\section*{Wave-driven electron flux across a magnetic field and the Bohm coefficient}

\subsection*{Question}

A magnetron discharge burns in the vapour of its own titanium target. A spoke pattern, modelled as one plane wave of density and potential, runs around the ring-shaped plasma above the target. The magnetic field is parallel to the target surface, and the electron density falls with distance from the target.

\begin{itemize}
\item[(a)] Find the mean electron flux away from the target in terms of the wave amplitudes and their phase difference. [5 marks]
\item[(b)] Relate the phase difference to the growth rate of the wave. [4 marks]
\item[(c)] Obtain a diffusion coefficient from a mixing-length closure, and bound it. [4 marks]
\item[(d)] Derive the collisional cross-field diffusion coefficient and its largest value at fixed temperature and field. [5 marks]
\item[(e)] Find the Hall parameter and the sine of the wave phase that correspond to the Bohm coefficient $k_BT_e/(16eB)$. [4 marks]
\item[(f)] Evaluate the results for a model titanium spoke. [6 marks]
\end{itemize}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The ring is unrolled into a slab with right-handed axes. The $x$ axis points away from the target, $y$ runs along the ring, and $\mathbf B=B\hat{\mathbf z}$ is uniform with $B>0$. All quantities are periodic in $y$ and independent of $z$, and there is no electron flow along $z$.
\item Electrons have charge $-e$, mass $m_e$ and uniform temperature $T_e$, so that their pressure is $p=nk_BT_e$.
\item In parts (a) to (c), inertia and friction are dropped from the electron momentum balance, and sources and losses of electrons are dropped from the continuity equation.
\item The mean density is $\bar n(x)=n_0-gx$ with constant $g>0$. The density length at the reference plane $x=0$ is $L_n=n_0/g$.
\item The mean electric field is uniform and points along $x$. The calculation uses the frame that moves along $y$ with the mean $\mathbf E\times\mathbf B$ drift. In that frame the mean electric field vanishes.
\item The wave is electrostatic and its amplitudes do not depend on $x$. With $\theta=ky-\omega_r t$ and $k>0$,
\begin{equation}
\tilde n=n_1\cos\theta,\qquad \tilde\phi=\phi_1\cos(\theta+\psi),
\label{wave}
\end{equation}
where $n_1$ and $\phi_1$ are positive amplitudes, both proportional to $e^{\gamma t}$.
\end{enumerate}

Angle brackets denote the average over one wavelength in $y$ at fixed time. The combination
\begin{equation}
D_0=\frac{k_BT_e}{eB}
\label{D0}
\end{equation}
has the dimension of a diffusion coefficient and serves as the unit for all coefficients below.

\subsection*{(a) Mean flux}

Without inertia and friction, the electric, magnetic and pressure forces on the electrons balance:
\begin{equation}
0=-en(\mathbf E+\mathbf v\times\mathbf B)-\nabla p .
\label{balance}
\end{equation}
Take the cross product with $\mathbf B$ from the right. Since $\mathbf v$ is perpendicular to $\mathbf B$, $(\mathbf v\times\mathbf B)\times\mathbf B=-B^2\mathbf v$, and therefore
\begin{equation}
\mathbf v=\frac{\mathbf E\times\mathbf B}{B^2}+\frac{\nabla p\times\mathbf B}{enB^2}.
\label{drifts}
\end{equation}
The first term is the electric drift, the second the diamagnetic drift. The $x$ component of the particle flux $n\mathbf v$ is
\begin{equation}
nv_x=\frac{nE_y}{B}+\frac{1}{eB}\frac{\partial p}{\partial y}.
\end{equation}
The average of $\partial p/\partial y$ over a period is zero, so the diamagnetic term carries no mean flux along $x$. The average of $E_y=-\partial\tilde\phi/\partial y$ is zero for the same reason, so the product of $\bar n$ and $E_y$ also averages to zero. What remains is the correlation of the two fluctuations:
\begin{equation}
\Gamma=\langle nv_x\rangle=\frac{\langle\tilde nE_y\rangle}{B}.
\label{corr}
\end{equation}

From (\ref{wave}), the field is
\begin{equation}
E_y=-\frac{\partial\tilde\phi}{\partial y}=k\phi_1\sin(\theta+\psi).
\label{field}
\end{equation}
Expand the sine:
\begin{equation}
\cos\theta\,\sin(\theta+\psi)=\cos\theta\sin\theta\cos\psi+\cos^2\theta\,\sin\psi .
\end{equation}
The first term averages to zero and $\langle\cos^2\theta\rangle=1/2$. Hence
\begin{equation}
\boxed{\;\Gamma=\frac{k\,n_1\phi_1\sin\psi}{2B}\;}
\label{flux}
\end{equation}

The factor $1/2$ belongs to peak amplitudes. With root-mean-square values, $n_1\phi_1/2$ is replaced by the product of the two rms values. If density and potential are in phase, $\psi=0$ and the flux vanishes: the electrons then move outward and inward at places of equal density. For $0<\psi<\pi$ the outward drift coincides on average with excess density, and $\Gamma$ points away from the target.

\subsection*{(b) Phase and growth rate}

The phase follows from the continuity equation $\partial n/\partial t+\nabla\cdot(n\mathbf v)=0$. The diamagnetic flux is $\nabla p\times\mathbf B/(eB^2)$. Its divergence is zero because $\nabla\times\nabla p=0$ and $\mathbf B$ is uniform. The electric drift itself is free of divergence because $\nabla\times\mathbf E=0$ and $\mathbf B$ is uniform. The continuity equation becomes
\begin{equation}
\frac{\partial n}{\partial t}+\frac{E_y}{B}\frac{\partial n}{\partial x}-\frac{E_x}{B}\frac{\partial n}{\partial y}=0 .
\end{equation}
In the chosen frame the mean field is zero, and $\tilde\phi$ does not depend on $x$, so $E_x=0$. The density amplitude does not depend on $x$ either, so $\partial n/\partial x=-g$. No product of two fluctuations is left, and without any small-amplitude expansion
\begin{equation}
\frac{\partial\tilde n}{\partial t}=\frac{gE_y}{B}.
\label{cont}
\end{equation}

The left side is $n_1(\gamma\cos\theta+\omega_r\sin\theta)$. The right side, by (\ref{field}), is $(gk\phi_1/B)(\sin\theta\cos\psi+\cos\theta\sin\psi)$. Equality at every $\theta$ requires equal coefficients of $\cos\theta$ and of $\sin\theta$:
\begin{equation}
\gamma n_1=\frac{gk\phi_1}{B}\sin\psi,\qquad
\omega_rn_1=\frac{gk\phi_1}{B}\cos\psi .
\label{pair}
\end{equation}
Square and add these equations, and define $|\omega|=\sqrt{\omega_r^2+\gamma^2}$. Then
\begin{equation}
|\omega|=\frac{gk\phi_1}{Bn_1}
=\frac{kD_0}{L_n}\;\frac{e\phi_1/k_BT_e}{n_1/n_0},
\qquad
\boxed{\;\sin\psi=\frac{\gamma}{|\omega|}\;}
\label{phase}
\end{equation}
The second form of $|\omega|$ uses $g=n_0/L_n$ and (\ref{D0}). Under the stated premises a growing wave drives electrons down the density gradient, a decaying wave drives them up the gradient, and a wave of constant amplitude drives no mean flux.

\subsection*{(c) Mixing-length diffusion coefficient}

The mean density gradient is $-g$, so a diffusion coefficient is defined by $\Gamma=Dg$. Divide (\ref{flux}) by $g=n_0/L_n$ and write $\phi_1/B=D_0\,(e\phi_1/k_BT_e)$:
\begin{equation}
D=D_0\,\frac{kL_n}{2}\;\frac{n_1}{n_0}\;\frac{e\phi_1}{k_BT_e}\,\sin\psi .
\label{Dgen}
\end{equation}
This relation still contains both amplitudes. Two closure premises fix them.

\emph{Closure 1.} The flux is evaluated at the instant when the growing wave has made the steepest density slope along $y$ equal to the mean slope along $x$. The steepest slope of $n_1\cos\theta$ is $kn_1$, so
\begin{equation}
kn_1=g,\qquad\text{that is}\qquad \frac{n_1}{n_0}=\frac{1}{kL_n}.
\label{mix}
\end{equation}

\emph{Closure 2.} The relative amplitudes of potential and density are equal:
\begin{equation}
\frac{e\phi_1}{k_BT_e}=\frac{n_1}{n_0}.
\label{equal}
\end{equation}
By (\ref{phase}) this is the same as setting $|\omega|=kD_0/L_n$. It equates magnitudes and leaves the phase $\psi$ free.

Insert both closures in (\ref{Dgen}). The two amplitudes contribute $1/(kL_n)^2$, and one factor $kL_n$ cancels:
\begin{equation}
\boxed{\;D_w=\frac{k_BT_e}{eB}\;\frac{\sin\psi}{2kL_n}\;}
\label{Dw}
\end{equation}
At fixed $\psi$ and $kL_n$ the coefficient is proportional to $T_e/B$, which is the Bohm scaling.

A second form serves as a check. Substitute the first equation of (\ref{pair}) into (\ref{flux}) and divide by $g$:
\begin{equation}
D=\frac{n_1}{2g}\,\frac{k\phi_1\sin\psi}{B}=\frac{\gamma n_1^2}{2g^2}.
\label{Dn}
\end{equation}
With $n_1=g/k$ from closure 1, this becomes
\begin{equation}
D_w=\frac{\gamma}{2k^2}.
\label{Dgamma}
\end{equation}
Closure 2 was not needed here. It turns (\ref{Dgamma}) into (\ref{Dw}), because $\gamma=|\omega|\sin\psi=(kD_0/L_n)\sin\psi$.

The density at the reference plane must not become negative anywhere along $y$. This requires $n_1\le n_0$, and by (\ref{mix}) $kL_n\ge1$. Since $\sin\psi\le1$,
\begin{equation}
D_w\le\frac{k_BT_e}{2eB}.
\label{wavebound}
\end{equation}

\subsection*{(d) Collisional coefficient and its bound}

Now there is no wave, and the electrons lose momentum at a constant collision frequency $\nu$. In a steady state without inertia, the flux $\boldsymbol\Gamma=n\mathbf v$ obeys
\begin{equation}
0=-k_BT_e\nabla n-e\,\boldsymbol\Gamma\times\mathbf B-m_e\nu\,\boldsymbol\Gamma .
\end{equation}
An electric field would add a separate term proportional to $n\mathbf E$. It is set to zero because the diffusion coefficient multiplies the density gradient alone. For a density that varies along $x$, the two components are
\begin{align}
m_e\nu\,\Gamma_x+eB\,\Gamma_y&=-k_BT_e\frac{dn}{dx},\label{mx}\\
-eB\,\Gamma_x+m_e\nu\,\Gamma_y&=0.\label{my}
\end{align}
Define the gyrofrequency $\omega_c=eB/m_e$ and the Hall parameter $h=\omega_c/\nu$. Equation (\ref{my}) gives $\Gamma_y=h\Gamma_x$. Put this in (\ref{mx}) and use $eB=m_e\nu h$:
\begin{equation}
m_e\nu(1+h^2)\,\Gamma_x=-k_BT_e\frac{dn}{dx}.
\end{equation}
The coefficient of $-dn/dx$ is $k_BT_e/[m_e\nu(1+h^2)]$. With $m_e\nu=eB/h$ it reads
\begin{equation}
\boxed{\;D_\perp=\frac{k_BT_e}{eB}\;\frac{h}{1+h^2}\;}
\label{Dperp}
\end{equation}

The largest value at fixed $T_e$ and $B$ follows from the identity
\begin{equation}
\frac12-\frac{h}{1+h^2}=\frac{(1-h)^2}{2(1+h^2)}\ge0 .
\end{equation}
Equality holds at $h=1$, where the collision frequency equals the gyrofrequency. Therefore
\begin{equation}
D_\perp\le\frac{k_BT_e}{2eB}.
\label{collbound}
\end{equation}
For $h>1$, more frequent collisions raise $D_\perp$ until $h$ has fallen to 1. For $h<1$, they lower it. The bound (\ref{collbound}) coincides with the wave bound (\ref{wavebound}), although the two rest on different premises.

\subsection*{(e) The Bohm coefficient}

The Bohm coefficient is
\begin{equation}
D_B=\frac{k_BT_e}{16eB}=\frac{D_0}{16},
\end{equation}
one eighth of the common bound.

\emph{Equivalent Hall parameter.} Setting $D_\perp=D_B$ in (\ref{Dperp}) gives $h/(1+h^2)=1/16$, or
\begin{equation}
h+\frac1h=16,\qquad h^2-16h+1=0,\qquad h=8\pm\sqrt{63}.
\label{hall}
\end{equation}
The product of the roots is 1, so one lies above 1 and the other below. Magnetised electrons, for which $\omega_c>\nu$, belong to the upper root:
\begin{equation}
h_B=8+\sqrt{63}.
\end{equation}
Its value is 15.94. It falls short of 16 by $1/h_B$, as the first form of (\ref{hall}) shows. The equivalent collision frequency is $\omega_c/h_B$. It is the frequency that would give the same diffusion coefficient in (\ref{Dperp}), and it does not count actual collisions.

\emph{Equivalent wave phase.} Setting $D_w=D_B$ in (\ref{Dw}) gives
\begin{equation}
\sin\psi_B=\frac{kL_n}{8}.
\label{psiB}
\end{equation}
A solution exists for $kL_n\le8$. Together with $kL_n\ge1$, this bounds the range in which a single wave with the stated closures can reproduce the Bohm coefficient. The number 16 is thus not a result of the wave model. It corresponds to one value of $\sin\psi$ for each $kL_n$ in this range.

\emph{Hall parameter of an arbitrary wave.} Equating (\ref{Dw}) and (\ref{Dperp}) gives
\begin{equation}
h_w+\frac{1}{h_w}=Q,\qquad Q=\frac{2kL_n}{\sin\psi},\qquad
h_w=\frac{Q+\sqrt{Q^2-4}}{2},
\label{hw}
\end{equation}
where the upper root is taken again. For $\sin\psi>0$ and $kL_n\ge1$, $Q\ge2$ and the root is real.

\subsection*{(f) A model titanium spoke}

The pattern has $\ell=4$ spokes on a ring of radius $r=4$ cm in a field of 0.05 T. The assumed plasma parameters are an electron temperature $k_BT_e=4$ eV, a density length $L_n=2$ cm, a density $n_0=10$ $\mu$m$^{-3}$, a phase $\psi=0.35$ rad and a collision frequency $\nu=30$ $\mu$s$^{-1}$. The results are those of this model.

\emph{Wave amplitudes.} Periodicity around the ring gives $k=\ell/r=100$ m$^{-1}$ and $kL_n=2.00$. This satisfies $1\le kL_n\le8$. The closures give $n_1/n_0=0.500$ and a potential amplitude of 2.00 V.

\emph{Coefficients.} The unit is $D_0=80.0$ m$^2$/s. Equations (\ref{Dw}), (\ref{Dperp}) and the definition of $D_B$ yield

\begin{center}
\begin{tabular}{ll}
quantity & value in m$^2$/s\\
\hline
wave, $D_w$ & 6.86\\
Bohm, $D_B$ & 5.00\\
collisional, $D_\perp$ & 0.273\\
common bound, $D_0/2$ & 40.0
\end{tabular}
\end{center}

The wave coefficient is 1.37 times the Bohm value and 25.1 times the collisional one. It lies below the common bound. The smaller of the two phases between 0 and $\pi$ that would give the Bohm value is $\psi_B=0.253$ rad, which is below the assumed phase.

\emph{Hall parameters.} The gyrofrequency is $\omega_c=8.79$ ns$^{-1}$. With the assumed collisions the Hall parameter is $h=293$, whereas the wave flux corresponds to $h_w=11.6$.

The Hall parameter $h$ is varied in the plot of the collisional coefficient (\ref{Dperp}) at fixed $k_BT_e=4$ eV and $B=0.05$ T. Horizontal lines mark the common bound, the Bohm coefficient and the wave coefficient for $kL_n=2.00$ and $\psi=0.35$ rad. The curve touches the bound at $h=1$ and falls on both sides, so that it meets each of the two lower lines twice; the crossings with $h>1$ are $h_w=11.6$ for the wave and $h_B=15.94$ for the Bohm coefficient.

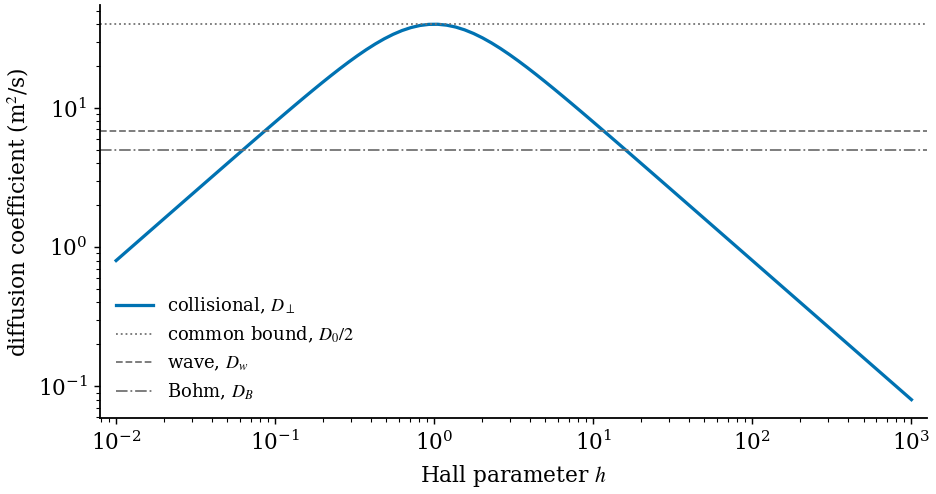

\emph{Flux.} The electron flux is $\Gamma=D_wn_0/L_n$. The magnitude of the charge that it carries per unit area and time is $e\Gamma=549$ A/m$^2$.

\emph{Role of the titanium ions.} In the drift frame, the linear inertial force of a particle of charge magnitude $e$ and mass $M$ is $|\omega|M/(eB)$ times the magnetic force. The wave has $|\omega|=kD_0/L_n=0.400$ $\mu$s$^{-1}$ and $\gamma=0.137$ $\mu$s$^{-1}$. For electrons the ratio $|\omega|/\omega_c$ is below one part in ten thousand, consistent with premise 3. A singly charged titanium ion of mass 47.867 amu has $eB/M=0.101$ $\mu$s$^{-1}$, which is less than $|\omega|$. The inertialess drift law is therefore inconsistent for these ions, and $\Gamma$ is to be read as the flux of the electrons.